# Viscous gas loading that reads as an ALD mass step

I use a thickness-shear crystal with resonance frequency $f_0$ and one face exposed to gas. Oscillating quantities are real parts of complex amplitudes times $e^{i\omega t}$, with $\omega=2\pi f_0$. The exposed face lies at $y=0$, moves along $x$ with velocity amplitude $v_0$, and the gas fills $y>0$. The load impedance $Z_L$ is the tangential force per area that the face exerts on its load, divided by $v_0$.

## Problem 1. The force needed to shake the gas

**Find $Z_L$ for a Newtonian gas of density $\rho$ and viscosity $\eta$ that sticks to the face and extends far beyond the sheared layer.**

**Solution.** The flow is along $x$ and depends on $y$ and $t$ alone, so the convective term vanishes. With no pressure gradient along $x$, the momentum equation is

$$i\omega\rho\,v=\eta\,\frac{d^2v}{dy^2}.$$

The solution that decays into the gas and equals $v_0$ at the face is

$$v=v_0e^{-\kappa y},\qquad \kappa=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2\eta}{\rho\omega}}.$$

The face exerts the force per area $-\eta\,dv/dy$ at $y=0$, which is $\eta\kappa v_0$. Therefore

$$Z_L=\eta\kappa=(1+i)\sqrt{\frac{\rho\eta\omega}{2}}.$$

The real part takes energy from the crystal. The imaginary part is inertial, and a thin rigid film has an impedance of that same kind.

## Problem 2. What the crystal reports as mass

**The crystal is a lossless elastic plate of thickness $h$, density $\rho_q$ and shear modulus $G$, with its other face free. Find the apparent areal mass of the gas, to first order in the load.**

**Solution.** Let the plate occupy $-h<y<0$. The displacement with zero stress at the free face is $u=U\cos[k(y+h)]$, where $k=\omega/c$ and $c=\sqrt{G/\rho_q}$. At the loaded face the stress $G\,du/dy$ equals the reaction $-Z_L\,i\omega u$. I write $Z_q=\sqrt{\rho_qG}$ and obtain

$$\tan(kh)=\frac{iZ_L}{Z_q}.$$

Without load the fundamental has $kh=\pi$. A small load moves the complex frequency by

$$\Delta f+i\Gamma=\frac{i f_0Z_L}{\pi Z_q}.$$

Here $\Gamma>0$ describes decay, since the time factor is $e^{2\pi i(f_0+\Delta f+i\Gamma)t}$.

A thin rigid film of areal mass $m$ has $Z_L=i\omega m$. It gives $\Gamma=0$ and

$$\Delta f=-\frac{2f_0^2m}{Z_q}.$$

A mass readout inverts this relation, so for any small load it reports

$$m_{\rm app}=-\frac{Z_q\Delta f}{2f_0^2}=\frac{\operatorname{Im}Z_L}{\omega}.$$

I insert the gas impedance of Problem 1:

$$\boxed{m_0=\sqrt{\frac{\rho\eta}{2\omega}}=\sqrt{\frac{\rho\eta}{4\pi f_0}}=\frac{\rho\delta}{2}}$$

The last form has a direct meaning. The gas momentum in phase with the face, per unit face velocity, is

$$\int_0^\infty\rho\,e^{-y/\delta}\cos(y/\delta)\,dy=\frac{\rho\delta}{2}.$$

The crystal thus reports half the mass of gas contained in one depth $\delta$, although none of it is adsorbed.

## Problem 3. A pressure change at fixed temperature

**The pressure of one dilute ideal gas goes from $p_1$ to $p_2$ at constant $T$. Find the false mass step.**

**Solution.** For molecular mass $\mu$ the density is $\rho=p\mu/(k_BT)$. The viscosity of a dilute gas at fixed temperature does not depend on pressure. Hence

$$m_0(p)=A\sqrt p,\qquad A=\sqrt{\frac{\mu\eta}{4\pi f_0k_BT}},$$

and the step is

$$\boxed{\Delta m_0=A\left(\sqrt{p_2}-\sqrt{p_1}\right)}$$

The local sensitivity is $dm_0/dp=m_0/(2p)$. A small relative pressure change therefore produces half that relative change in the gas load. I treat the crystal's own elastic constants as unaffected by pressure, so this step belongs to shear loading alone.

## Problem 4. Does slip at the face spoil the square-root law?

**Let the gas slip with length $\ell$, so that the face velocity minus the gas velocity at the face is $-\ell\,dv/dy$. Take Maxwell's slip length for diffuse reflection,**

$$\ell=\frac{\eta}{p}\sqrt{\frac{\pi k_BT}{2\mu}}.$$

**Find the new apparent mass and the new step.**

**Solution.** The field is now $v=Ve^{-\kappa y}$, and the slip condition gives $V=v_0/(1+\ell\kappa)$. With $s=\ell/\delta$ the impedance becomes

$$Z_L=\frac{\eta\kappa}{1+\ell\kappa}=\frac{\eta}{\delta}\,\frac{1+i}{1+s+is}=\frac{\eta}{\delta}\,\frac{1+2s+i}{1+2s+2s^2}.$$

The imaginary part gives

$$m_{\rm gas}=\frac{m_0}{1+2s+2s^2}.$$

I now need the pressure dependence of $s$. Temperature and molecular mass cancel between $\ell$ and $\delta$:

$$s=\pi\sqrt{\frac{f_0\eta}{2p}}=\frac{b}{\sqrt p},\qquad b=\pi\sqrt{\frac{f_0\eta}{2}}.$$

Expansion for small $s$ yields

$$m_{\rm gas}=A\left(\sqrt p-2b+\frac{2b^2}{\sqrt p}+\dots\right).$$

The first-order slip term is $-2Ab$, the same at every pressure. It lowers each load but cancels from their difference. Through second order, in this slip model,

$$\Delta m_{\rm gas}=A\left(\sqrt{p_2}-\sqrt{p_1}\right)\left(1-2s_1s_2\right).$$

So the square-root law for the step survives first-order slip, even though the law $m_0\propto\sqrt p$ for a single load does not.

## Problem 5. Telling gas from film during the pulse

**A rigid, lossless film gains areal mass $m_f$ while the pressure changes. Use $\Gamma$ to remove the gas contribution.**

**Solution.** To first order the film and gas impedances add. The film changes $\Delta f$ but leaves $\Gamma$ alone. I convert $\Gamma$ to mass units with the same factor as the frequency shift:

$$m_\Gamma=\frac{Z_q\Gamma}{2f_0^2}=\frac{\operatorname{Re}Z_L}{\omega}=m_0\,\frac{1+2s}{1+2s+2s^2}.$$

Without slip $m_\Gamma=m_{\rm gas}$, so subtraction recovers the film:

$$m_f=\Delta m_{\rm app}-\Delta m_\Gamma.$$

With slip, the two gas signals differ by

$$m_{\rm gas}-m_\Gamma=-\frac{2Ab}{1+2s+2s^2}.$$

Its leading part, $-2Ab$, is again independent of pressure. The error of the recovered film step is therefore of second order in $s$.

## Problem 6. Oxygen pulse on a hot crystal

**A crystal at 5 MHz and 200 °C sits in oxygen at 0.25 bar. A pulse raises the oxygen pressure to 1 bar at constant temperature. Find the false step, compare it with a film gain, and test the subtraction of Problem 5.**

**Solution.** I take $\mu$ = 32 amu and an assumed viscosity of 3 × 10⁻⁵ Pa s. For the comparison I assume a film gain of 20 ng/cm² during the pulse. To express the result as frequency I assume $Z_q$ = 9 × 10⁶ kg/(m² s). The numbers below belong to this model.

The absolute temperature is 473.15 K, and the gas density at the higher pressure is 0.813 kg/m³. The formulas of Problems 1 to 5 give:

| Quantity | At 0.25 bar | At 1 bar |
|---|---:|---:|
| Depth $\delta$ (nm) | 3060 | 1530 |
| Slip ratio $s$ | 0.172 | 0.0860 |
| $m_0$, no slip (ng/cm²) | 31.2 | 62.3 |
| $m_{\rm gas}$, with slip (ng/cm²) | 22.2 | 52.5 |
| $m_\Gamma$, with slip (ng/cm²) | 29.8 | 61.5 |

**False step.** The square-root law gives

$$\Delta m_0=A\left(\sqrt{p_2}-\sqrt{p_1}\right),$$

which is 31.2 ng/cm². The full slip expression gives 30.3 ng/cm². Slip lowers the load at the higher pressure by 16 %, but the step by 2.7 %. This is the cancellation found in Problem 4.

The cancellation of first-order slip from the step shows when the gas load is plotted against oxygen pressure, with the crystal held at 5 MHz and 200 °C and the viscosity at 3 × 10⁻⁵ Pa s. The first-order curve lies below the no-slip curve by the same 10.7 ng/cm² at every pressure, so both rise equally between the marked pressures $p_1$ and $p_2$. The full slip curve lies slightly above the first-order one and approaches it as the pressure increases.

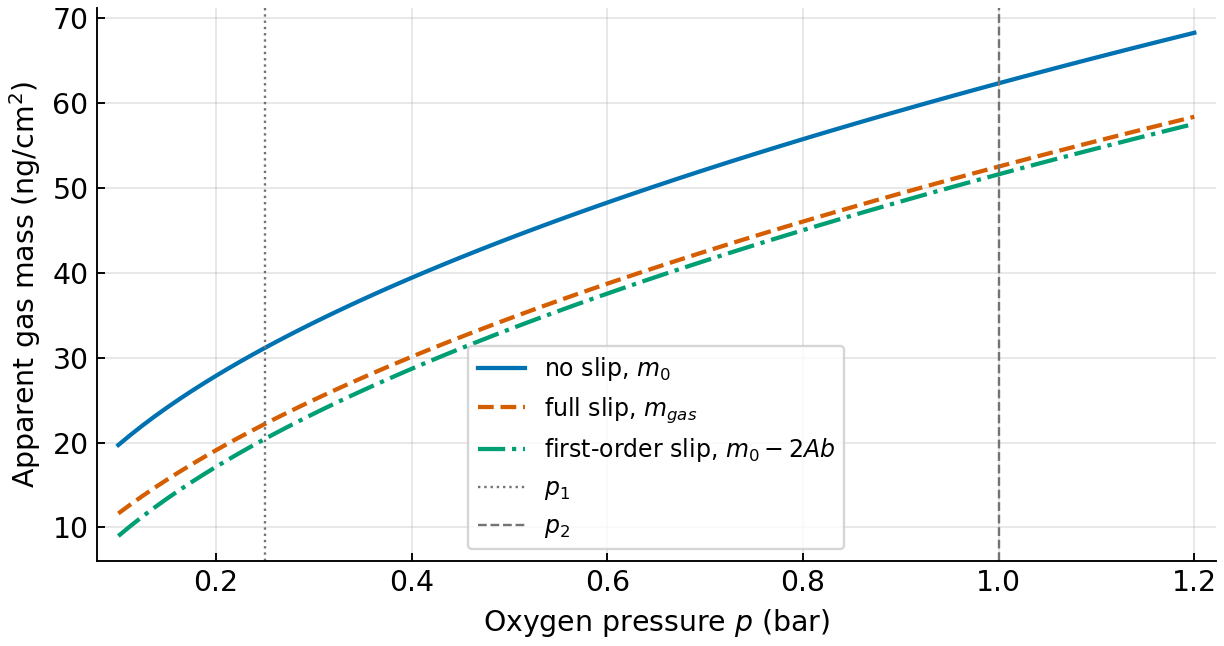

**Comparison with the film.** The false step exceeds the assumed film gain. With slip included, the readout rises by 50.3 ng/cm² during the pulse, of which 20 ng/cm² is film. The gas part alone lowers the crystal frequency by 1.68 Hz.

**Subtraction.** The bandwidth signal rises by 31.7 ng/cm². Subtracting it from the readout leaves 18.6 ng/cm² as the recovered film gain. The remaining error is −1.39 ng/cm², smaller in magnitude than the uncorrected false step.

**After the pulse.** At fixed temperature and gas composition, the gas load is a function of pressure. When the oxygen returns to 0.25 bar, the false step disappears. I therefore compare readings before and after the pulse at equal pressure to obtain the net film mass. For a reading during the pulse, I subtract the gas load or use the bandwidth signal.